# At what frequency does a resonant-tunnelling diode stop oscillating if its quasi-bound state responds with a delay?

I am modelling a double-barrier diode with a GaN well between AlN barriers. The junction capacitance is $C=$ 50 fF, and the quasi-bound state in the well responds with a time constant $\tau=$ 0.3 ps. Without the delay I can find the frequency at which the series resistance $R_s$ cancels the negative resistance. With the delay I use the junction admittance

$$Y(\omega)=j\omega C-\frac{G}{1+j\omega\tau},\qquad G>0 .$$

Where does the net negative resistance end now? Is $\omega\tau=1$ a hard limit? And is there a circuit small enough to solve completely, so that I can see an actual oscillation die at that frequency?

---

## Answer

For $R_sG<1$ the net negative resistance ends at

$$\boxed{\;\omega_m^2=\frac{\sqrt{b^2+4\tau^2\omega_0^2}-b}{2\tau^2},\qquad b=1+\frac{2G\tau}{C},\qquad \omega_0^2=\frac{G}{C^2}\left(\frac1{R_s}-G\right)\;}$$

Here $\omega_0$ is the limit without delay. The value $\omega\tau=1$ is not a hard limit. A circuit with three state variables is enough to show the result: its oscillation is undamped at $\omega_m$ when its inductance has one particular value. I solve that circuit first, then compare it with the statement for any passive load.

### The model

Phasors vary as $e^{j\omega t}$, and $G$ is the magnitude of the negative differential conductance at low frequency. All signals are small deviations from a bias point.

Let the quasi-bound level hold a charge $q$, with

$$\frac{dq}{dt}=F(V)-\frac q\tau ,$$

and let the particle current be $q/\tau$. The filling rate $F$ is taken to depend on the junction voltage $V$ alone, with slope $F'=-G$ at the bias point. For a small voltage $v$ the particle current $i$ then obeys

$$\tau\frac{di}{dt}=-i-Gv ,$$

which gives $i=-Gv/(1+j\omega\tau)$, the second term of your admittance. The capacitor $C$ carries the remaining junction current.

Now close the loop through $R_s$, a lossless inductor $L$ and an ideal bias source, which is a short circuit for signals. With loop current $J$ flowing into the junction,

$$C\frac{dv}{dt}=J-i,\qquad L\frac{dJ}{dt}=-v-R_sJ .$$

The three variables are $v$, $i$ and $J$. The inductor cannot be dropped. If the loop is closed by resistance alone, with total value $R$, the characteristic equation is

$$RC\tau s^2+(RC+\tau)s+1-RG=0 .$$

Its middle coefficient is positive, so it has no pair of roots $s=\pm j\omega$ with $\omega>0$, and no undamped oscillation exists.

### Solving it

Trial solutions $e^{st}$ in the three equations give

$$a_3s^3+a_2s^2+a_1s+a_0=0,$$

$$a_3=LC\tau,\quad a_2=C(L+R_s\tau),\quad a_1=R_sC+\tau-LG,\quad a_0=1-R_sG .$$

For $R_sG<1$ the coefficients $a_3$, $a_2$ and $a_0$ are positive. By the Routh–Hurwitz criterion all three solutions decay if $a_2a_1-a_3a_0>0$, and two of them grow if this quantity is negative. Multiplying out, the terms in $L\tau$ cancel:

$$a_2a_1-a_3a_0=C\left[-GL^2+R_sCL+R_s\tau(R_sC+\tau)\right].$$

The bracket is positive at $L=0$ and has one positive root,

$$L_c=\frac{R_sC}{2G}(1+\Delta),\qquad \Delta=\sqrt{1+\frac{4G\tau(R_sC+\tau)}{R_sC^2}} .$$

The circuit is therefore stable for $L<L_c$ and unstable for $L>L_c$. At $L=L_c$ the cubic factorises:

$$a_3\left(s^2+\frac{a_0}{a_2}\right)\left(s+\frac1\tau+\frac{R_s}{L_c}\right)=0 .$$

One solution decays, and the other two form an undamped oscillation at

$$\omega_c^2=\frac{a_0}{a_2}=\frac{1-R_sG}{C(L_c+R_s\tau)} .$$

To bring this into the boxed form, insert $L_c$:

$$C(L_c+R_s\tau)=\frac{R_sC^2}{2G}\left(1+\Delta+\frac{2G\tau}{C}\right)=\frac{R_sC^2}{2G}(\Delta+b),$$

$$\omega_c^2=\frac{2\omega_0^2}{\Delta+b} .$$

Expanding $b^2$ also shows that $\Delta^2=b^2+4\tau^2\omega_0^2$. Multiplying numerator and denominator by $\Delta-b$ gives $\omega_c^2=(\Delta-b)/(2\tau^2)$, so $\omega_c=\omega_m$.

### With numbers

Your two values do not fix $G$ and $R_s$. I assume $G=$ 0.05 $\Omega^{-1}$ and $R_s=$ 2 $\Omega$, so the frequencies below belong to this model. They give:

- $R_sG=$ 0.10, so the condition $R_sG<1$ holds.
- $b=$ 1.60 and $\Delta=$ 2.41.
- Without delay, $\omega_0/2\pi=$ 477 GHz.
- With delay, $\omega_m/2\pi=$ 337 GHz, at $L_c=$ 3.41 pH.

The delay lowers the limit by 29.4 percent. Solving the cubic on both sides of $L_c$ shows the change of stability:

| Inductance | $L$ (pH) | Growth rate (ps⁻¹) | Frequency (GHz) |
|---|---:|---:|---:|
| $\tfrac45L_c$ | 2.73 | −0.0983 | 379 |
| $L_c$ | 3.41 | 0 | 337 |
| $\tfrac54L_c$ | 4.26 | 0.0794 | 300 |

The growth rate is the real part of $s$ for the oscillating pair, and the frequency is its imaginary part divided by $2\pi$. The first row rings above $\omega_m/2\pi$ and decays. The last row rings below it and grows.

### Comparison with any passive load

Replace the inductor by any linear passive load with impedance $Z_L(\omega)$, where $\operatorname{Re}Z_L\ge0$. The diode, including its series resistance, has $Z=R_s+1/Y$. A steady sinusoidal current requires $Z+Z_L=0$, hence $\operatorname{Re}Z\le0$.

To find the real part, multiply numerator and denominator of $1/Y$ by $1+j\omega\tau$:

$$\frac1Y=\frac{1+j\omega\tau}{-(G+\omega^2\tau C)+j\omega C} .$$

Multiplying by the complex conjugate of the denominator leaves $-G$ in the real part of the numerator, because the two terms $\omega^2\tau C$ cancel. Thus

$$\operatorname{Re}Z=R_s-\frac{G}{G^2+C^2\omega^2(b+\tau^2\omega^2)} .$$

This rises steadily with $\omega$, from $R_s-1/G<0$ at zero frequency towards $R_s>0$. It has one zero, where

$$\tau^2\omega^4+b\,\omega^2-\omega_0^2=0 .$$

The positive root for $\omega^2$ is the boxed formula. No passive load can therefore sustain a small sinusoidal signal above $\omega_m$.

The inductor circuit reaches this bound. The same division gives a negative imaginary part,

$$\operatorname{Im}Z=-\frac{\omega\left(C+G\tau+\omega^2\tau^2C\right)}{G^2+C^2\omega^2(b+\tau^2\omega^2)},$$

which an inductor can cancel. At $\omega_m$ the denominator equals $G/R_s$, so the required inductance is

$$L=\frac{R_s}{G}\left(C+G\tau+\omega_m^2\tau^2C\right)=\frac{R_sC}{2G}(1+\Delta)=L_c .$$

The impedance argument and the three-variable model agree in both frequency and inductance.

### Why $\omega\tau=1$ is not a hard limit

Separate the admittance into its parts:

$$Y=-\frac{G}{1+\omega^2\tau^2}+j\omega\left(C+\frac{G\tau}{1+\omega^2\tau^2}\right).$$

The delay does two things. It reduces the negative conductance, and it adds capacitance. At $\omega_m$ in the numerical model, the conductance magnitude is 0.712 times $G$, and the added capacitance is 10.7 fF.

The conductance stays negative at every finite frequency. It is the series resistance that ends the net negative resistance. Setting $\omega=1/\tau$ in the quadratic shows that $\omega_m\tau>1$ when

$$\omega_0^2\tau^2>2+\frac{2G\tau}{C} .$$

With the assumed $R_s=$ 2 $\Omega$, $\omega_m\tau=$ 0.636. Lowering the series resistance to an assumed 0.5 $\Omega$, with all else unchanged, gives $\omega_m\tau=$ 1.11, beyond the supposed limit.

For a slow level, taking $\tau\to\infty$ at fixed $G$, $C$ and $R_s$ gives

$$\omega_m^2\tau\;\longrightarrow\;\frac{\sqrt{G/R_s}-G}{C} .$$

The limiting frequency then falls as $\tau^{-1/2}$, more slowly than $1/\tau$.

Compared with the line $\omega\tau=1$, the limit $\omega_m/2\pi$ lies below it for a fast level and above it for a slow one. The limit is plotted against $\tau$ for $R_s=$ 2 $\Omega$ and 0.5 $\Omega$, with $C=$ 50 fF and $G=$ 0.05 $\Omega^{-1}$ held fixed. With the smaller series resistance, the crossing comes at a shorter $\tau$.

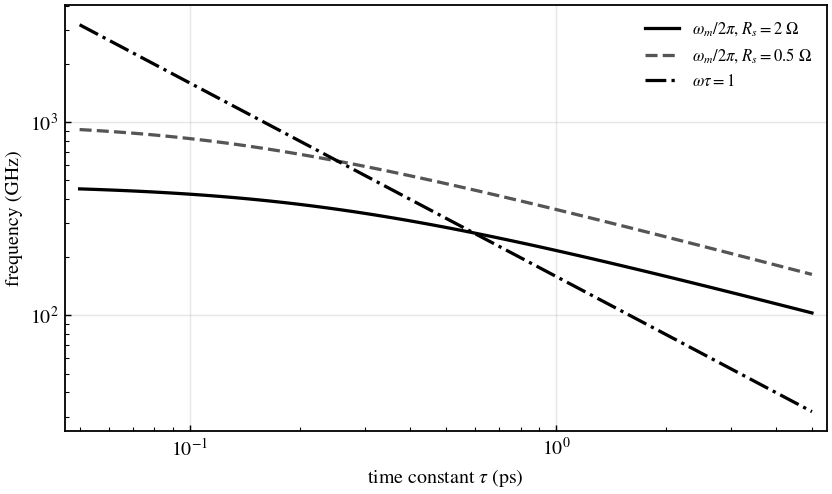

### If the load must take power

At $\omega_m$ the diode has no net negative resistance left for a resistive load. A series load resistance $R_L$ adds to $R_s$, so the highest frequency of a steady small signal follows from the boxed formula with

$$R_s\to R_s+R_L,\qquad (R_s+R_L)G<1 .$$

For an assumed $R_L=$ 2 $\Omega$, the limit falls from 337 GHz to 237 GHz.